\section{Tangency condition for electrothermal runaway}

A leaky oxide film under voltage heats itself, and a thermally activated leakage current grows with that heating. The film can hold a steady temperature near its surroundings as long as the cooling keeps pace. The limit of this cool state is the point where the curve of dissipated power touches the line of heat removal. The derivation below finds the temperature of that point, the load at which it is reached, and the response to short pulses.

\subsection{Premises and conventions}

Temperatures are absolute, and $k_B$ is the Boltzmann constant. The model rests on four premises.

\begin{enumerate}
\item The film has one uniform temperature $T$ and a constant heat capacity $C>0$.
\item The voltage $V$ across the film is held fixed while $T$ changes.
\item At this voltage the leakage current is $I_\infty\exp(-E_a/k_BT)$, where $I_\infty>0$ and the activation energy $E_a>0$ do not depend on $T$. Both may depend on $V$.
\item Heat leaves the film at the rate $G(T-T_0)$, with a constant thermal conductance $G>0$ and surroundings at the constant temperature $T_0>0$.
\end{enumerate}

By the second and third premises the dissipated power is
\begin{equation}
P(T)=P_\infty\,e^{-E_a/k_BT},\qquad P_\infty=VI_\infty ,
\label{eq:power}
\end{equation}
with $P_\infty$ independent of temperature. Conservation of energy then gives
\begin{equation}
C\frac{dT}{dt}=P_\infty\,e^{-E_a/k_BT}-G(T-T_0).
\label{eq:balance}
\end{equation}

Measure temperature in units of $E_a/k_B$ and time in units of $\tau=C/G$:
\begin{equation}
\theta=\frac{k_BT}{E_a},\qquad \theta_0=\frac{k_BT_0}{E_a},\qquad
s=\frac{t}{\tau},\qquad p=\frac{k_BP_\infty}{GE_a}.
\label{eq:scaled}
\end{equation}
Division of \eqref{eq:balance} by $GE_a/k_B$ yields
\begin{equation}
\frac{d\theta}{ds}=p\,e^{-1/\theta}-(\theta-\theta_0)
=e^{-1/\theta}\,[\,p-g(\theta)\,],\qquad
g(\theta)=(\theta-\theta_0)\,e^{1/\theta}.
\label{eq:flow}
\end{equation}
The factor $e^{-1/\theta}$ is positive. The temperature therefore rises where $g(\theta)<p$, falls where $g(\theta)>p$, and is steady where $g(\theta)=p$. Since $p>0$, every steady state has $\theta>\theta_0$.

\subsection{Steady states}

The number of steady states follows from the shape of $g$. Its derivative is
\begin{equation}
g'(\theta)=e^{1/\theta}\left[1-\frac{\theta-\theta_0}{\theta^2}\right]
=\frac{e^{1/\theta}}{\theta^2}\,\left(\theta^2-\theta+\theta_0\right).
\label{eq:gprime}
\end{equation}
The sign of $g'$ is that of the quadratic
\begin{equation}
\theta^2-\theta+\theta_0=\left(\theta-\tfrac12\right)^2+\theta_0-\tfrac14 .
\label{eq:quadratic}
\end{equation}

If $\theta_0\ge 1/4$, this quadratic is nonnegative and vanishes at one point at most. Then $g$ increases strictly from $g(\theta_0)=0$ to infinity, and each $p$ has a single steady state. The temperature moves toward it from both sides, so the model has no runaway.

If $\theta_0<1/4$, that is, if
\begin{equation}
k_BT_0<\frac{E_a}{4},
\label{eq:condition}
\end{equation}
the quadratic has two real roots,
\begin{equation}
\theta_\pm=\frac{1\pm\sqrt{1-4\theta_0}}{2}.
\label{eq:roots}
\end{equation}
Their sum is 1 and their product is $\theta_0$, and they satisfy $\theta_-<1/2<\theta_+$. The root equation for $\theta_-$ can be written
\begin{equation}
\theta_--\theta_0=\theta_-^2>0 ,
\label{eq:risescaled}
\end{equation}
so $\theta_-$ lies above the temperature of the surroundings. Hence $g$ increases from 0 at $\theta_0$ to a maximum at $\theta_-$, decreases to a minimum at $\theta_+$, and then increases without bound.

Condition \eqref{eq:condition} is assumed from here on. Define $p_c=g(\theta_-)$ and $p_h=g(\theta_+)$, so that $0<p_h<p_c$. The horizontal line of height $p$ meets the graph of $g$ as follows.

\begin{itemize}
\item For $p<p_h$ there is one steady state, and it lies below $\theta_-$.
\item For $p_h<p<p_c$ there are three, with $\theta_1<\theta_-<\theta_2<\theta_+<\theta_3$.
\item For $p>p_c$ there is one, and it lies above $\theta_+$.
\end{itemize}

At $p=p_c$ the states $\theta_1$ and $\theta_2$ merge at $\theta_-$. At $p=p_h$ the states $\theta_2$ and $\theta_3$ merge at $\theta_+$.

\subsection{Stability and the end of the cool branch}

Let $\theta_s$ be a steady state and put $\theta=\theta_s+\delta$ with small $\delta$. Because $p-g(\theta_s)=0$, the derivative of the exponential prefactor in \eqref{eq:flow} does not contribute at first order, and
\begin{equation}
\frac{d\delta}{ds}=-e^{-1/\theta_s}g'(\theta_s)\,\delta
=-\left[1-\frac{\theta_s-\theta_0}{\theta_s^2}\right]\delta .
\label{eq:linear}
\end{equation}
A steady state is stable where $g'>0$ and unstable where $g'<0$. Thus $\theta_1$ and $\theta_3$ are stable, and $\theta_2$ is unstable.

On the cool branch $g(\theta_1)=p$ implies $d\theta_1/dp=1/g'(\theta_1)>0$. As $p$ grows from 0 to $p_c$, the temperature $\theta_1$ climbs continuously from $\theta_0$ to $\theta_-$. The limiting temperature of the cool branch is therefore $T_c=E_a\theta_-/k_B$:
\begin{equation}
\boxed{\,T_c=\frac{E_a}{2k_B}\left[1-\sqrt{1-\frac{4k_BT_0}{E_a}}\,\right].}
\label{eq:Tc}
\end{equation}
This temperature bounds the cool branch; the model also has the stable hot branch above $T_+=E_a\theta_+/k_B$.

The same point is a tangency in the plane of power against temperature. There the two curves have equal heights and equal slopes,
\begin{equation}
P(T_c)=G(T_c-T_0),\qquad
P'(T_c)=\frac{E_a}{k_BT_c^2}\,P(T_c)=G .
\label{eq:tangent}
\end{equation}
Division of the first equation by the second gives
\begin{equation}
T_c-T_0=\frac{k_BT_c^2}{E_a},
\label{eq:rise}
\end{equation}
which is \eqref{eq:risescaled} in physical units. Neither $G$ nor $P_\infty$ appears in it. Within the model, a better heat sink raises the load that the film can carry but leaves $T_c$ unchanged.

The state at the tangency itself needs the second order, because the bracket in \eqref{eq:linear} vanishes there. The heat-removal term in \eqref{eq:flow} is linear, so the curvature comes from the power term:
\begin{equation}
\frac{d^2}{d\theta^2}\left(p\,e^{-1/\theta}\right)
=p\,e^{-1/\theta}\,\frac{1-2\theta}{\theta^4}.
\label{eq:curvature}
\end{equation}
At $p=p_c$ and $\theta=\theta_-$, the steady-state condition and \eqref{eq:risescaled} give $p_ce^{-1/\theta_-}=\theta_-^2$. With $\delta=\theta-\theta_-$ it follows that
\begin{equation}
\frac{d\delta}{ds}=\frac{1-2\theta_-}{2\theta_-^2}\,\delta^2+O(\delta^3).
\label{eq:semistable}
\end{equation}
The coefficient is positive because $\theta_-<1/2$. A film slightly cooler than $T_c$ approaches it, while a film slightly hotter moves away. The tangent state is thus stable from below and unstable from above, and the stable cool states are those with $T<T_c$.

\subsection{Rise at small thermal energy}

Multiplying the numerator and denominator of $\theta_-$ by $1+\sqrt{1-4\theta_0}$ gives
\begin{equation}
\frac{T_c}{T_0}=\frac{\theta_-}{\theta_0}=\frac{2}{1+\sqrt{1-4\theta_0}}
=1+\theta_0+2\theta_0^2+O(\theta_0^3).
\label{eq:ratio}
\end{equation}
For $0<\theta_0<1/4$ the middle expression lies between 1 and 2. Substitution of \eqref{eq:ratio} into \eqref{eq:rise} yields
\begin{equation}
T_c-T_0=\frac{k_BT_0^2}{E_a}\left(\frac{T_c}{T_0}\right)^2
=\frac{k_BT_0^2}{E_a}\left[1+\frac{2k_BT_0}{E_a}
+O\!\left(\theta_0^2\right)\right].
\label{eq:smallrise}
\end{equation}
When $k_BT_0\ll E_a$, the rise tends to $k_BT_0^2/E_a$. This leading term underestimates the rise, since the squared ratio in \eqref{eq:smallrise} exceeds 1.

\subsection{Critical load}

The load is conveniently stated through $P_0=P(T_0)$, the power that the film dissipates at the fixed voltage before it has warmed. At the tangency, \eqref{eq:tangent} and \eqref{eq:rise} give $P(T_c)=Gk_BT_c^2/E_a$. The conversion from $T_c$ to $T_0$ uses the exponent
\begin{equation}
\frac{1}{\theta_-}-\frac{1}{\theta_0}
=-\frac{\theta_--\theta_0}{\theta_-\theta_0}
=-\frac{\theta_-}{\theta_0}=-\frac{T_c}{T_0},
\label{eq:exponent}
\end{equation}
where \eqref{eq:risescaled} was used in the second step. The critical value of $P_0$ is therefore
\begin{equation}
P_{0c}=P(T_c)\,e^{-T_c/T_0}
=\frac{Gk_BT_c^2}{E_a}\,e^{-T_c/T_0}.
\label{eq:load}
\end{equation}
A cool steady state below $T_c$ exists for $P_0<P_{0c}$, and none exists for $P_0>P_{0c}$. Insertion of \eqref{eq:ratio} gives the expansion
\begin{equation}
P_{0c}=\frac{Gk_BT_0^2}{e\,E_a}
\left[1+\frac{k_BT_0}{E_a}+O(\theta_0^2)\right],
\label{eq:smallload}
\end{equation}
in which $e$ is the base of natural logarithms. Self-heating up to the tangency multiplies the initial power by $e^{T_c/T_0}$, a factor that tends to $e$ as $\theta_0\to0$.

\subsection{Short pulses}

Two kinds of pulse test the cool state. In the first, a voltage step brings the film at $T_0$ to a load $P_0>P_{0c}$, and the voltage then stays fixed. For $T_0\le T\le T_c$ one has $g(\theta)\le p_c<p$ and $e^{-1/\theta}\ge e^{-1/\theta_0}$. Equation \eqref{eq:flow}, returned to physical units, then gives
\begin{equation}
C\frac{dT}{dt}\ge\frac{GE_a}{k_B}\,e^{-1/\theta_0}(p-p_c)=P_0-P_{0c}.
\label{eq:speed}
\end{equation}
Integration from $T_0$ to $T_c$ bounds the passage time:
\begin{equation}
t_c\le\frac{C(T_c-T_0)}{P_0-P_{0c}} .
\label{eq:time}
\end{equation}
A voltage pulse longer than this bound carries the film beyond $T_c$. If the voltage stays on, the temperature continues to rise toward the hot state.

In the second kind, the voltage is held at a load with three steady states, and a brief extra heat input lifts the film from $T_1$ to a temperature $T_i$. Let $T_2=E_a\theta_2/k_B$. After the input ends, the sign of $p-g$ in \eqref{eq:flow} decides the outcome. For $T_1<T_i<T_2$ the film cools back to $T_1$. For $T_2<T_i<T_3$ it heats toward $T_3$. The difference $T_2-T_1$ is the thermal margin against a heat pulse, and it shrinks to zero as $P_0\to P_{0c}$.

\subsection{Numerical illustration: a model hafnium oxide film}

Consider a model hafnium oxide film with thermally activated leakage, held at 3 V with surroundings at 400 K. Its assumed activation energy at this voltage is 0.5 eV. The assumed thermal conductance per area is $G_A=G/A=$ 10 W/(cm$^2$ K), where $A$ is the film area. The assumed leakage current density at $T_0$ is $J_0=$ 20 A/cm$^2$. All results are those of this model.

The scaled temperature is $\theta_0=$ 0.0689, so condition \eqref{eq:condition} holds. Equation \eqref{eq:Tc} gives
\begin{equation}
T_c=432.2\ \mathrm{K},\qquad
T_c-T_0=32.2\ \mathrm{K}.
\label{eq:number}
\end{equation}
The leading term $k_BT_0^2/E_a$ is 27.6 K.

With $P_0/A=VJ_0$, equation \eqref{eq:load} sets the critical leakage density at $T_0$ to
\begin{equation}
J_{0c}=\frac{G_A(T_c-T_0)}{V}\,e^{-T_c/T_0}
=36.4\ \mathrm{A/cm^2}.
\label{eq:criticalcurrent}
\end{equation}
The assumed $J_0$ is smaller, so the film has a cool steady state. Equivalently, at this $J_0$ the thermal conductance per area must exceed 5.49 W/(cm$^2$ K).

The steady temperatures solve
\begin{equation}
VJ_0\exp\left[\frac{E_a}{k_B}\left(\frac1{T_0}-\frac1T\right)\right]
=G_A(T-T_0).
\label{eq:operating}
\end{equation}
Its two lower roots are the stable temperature $T_1=$ 408.0 K and the threshold $T_2=$ 493.3 K. A heat pulse at fixed voltage must therefore lift the film by more than 85.4 K above $T_1$ to start a runaway. By \eqref{eq:linear}, small disturbances about $T_1$ decay at 0.722 times the rate $1/\tau$ of the film without leakage feedback.

Now let the assumed leakage density at $T_0$ be 50 A/cm$^2$, with the other parameters unchanged. This exceeds $J_{0c}$, and the cool state is gone. Starting from $T_0$, the film reaches $T_c$ after 2.89 $\tau$ by numerical integration of \eqref{eq:balance}, within the bound of 7.90 $\tau$ from \eqref{eq:time}.

The two assumed leakage densities, 20 and 50 A/cm$^2$, are compared with the density at $T_0$ that would hold the film steady at each temperature $T$, for $V=$ 3 V, $T_0=$ 400 K, $E_a=$ 0.5 eV and $G_A=$ 10 W/(cm$^2$ K). The lower line cuts the curve at $T_1$ and $T_2$, on either side of $T_c$. The higher line passes above the maximum $J_{0c}$ at $T_c$ and meets no steady state in the range shown.

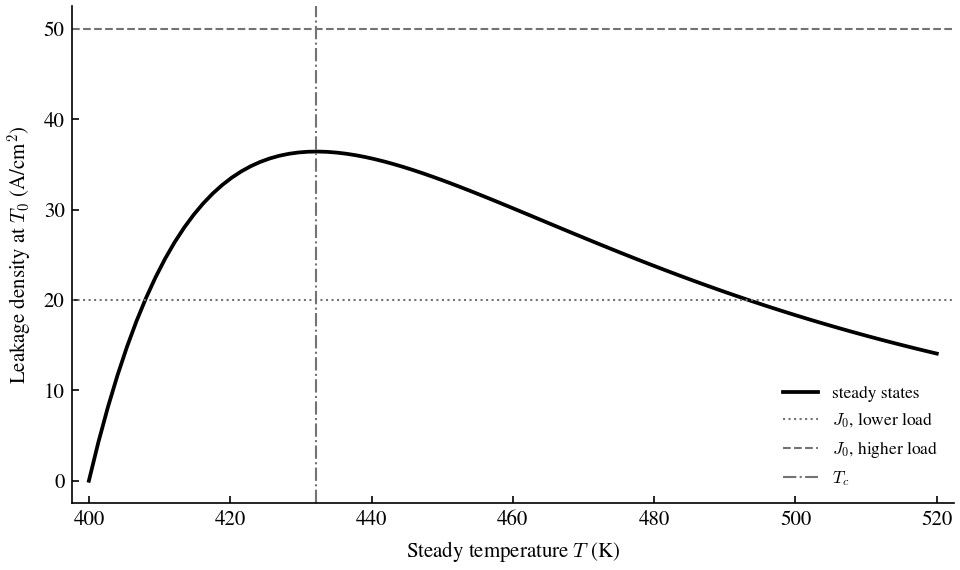

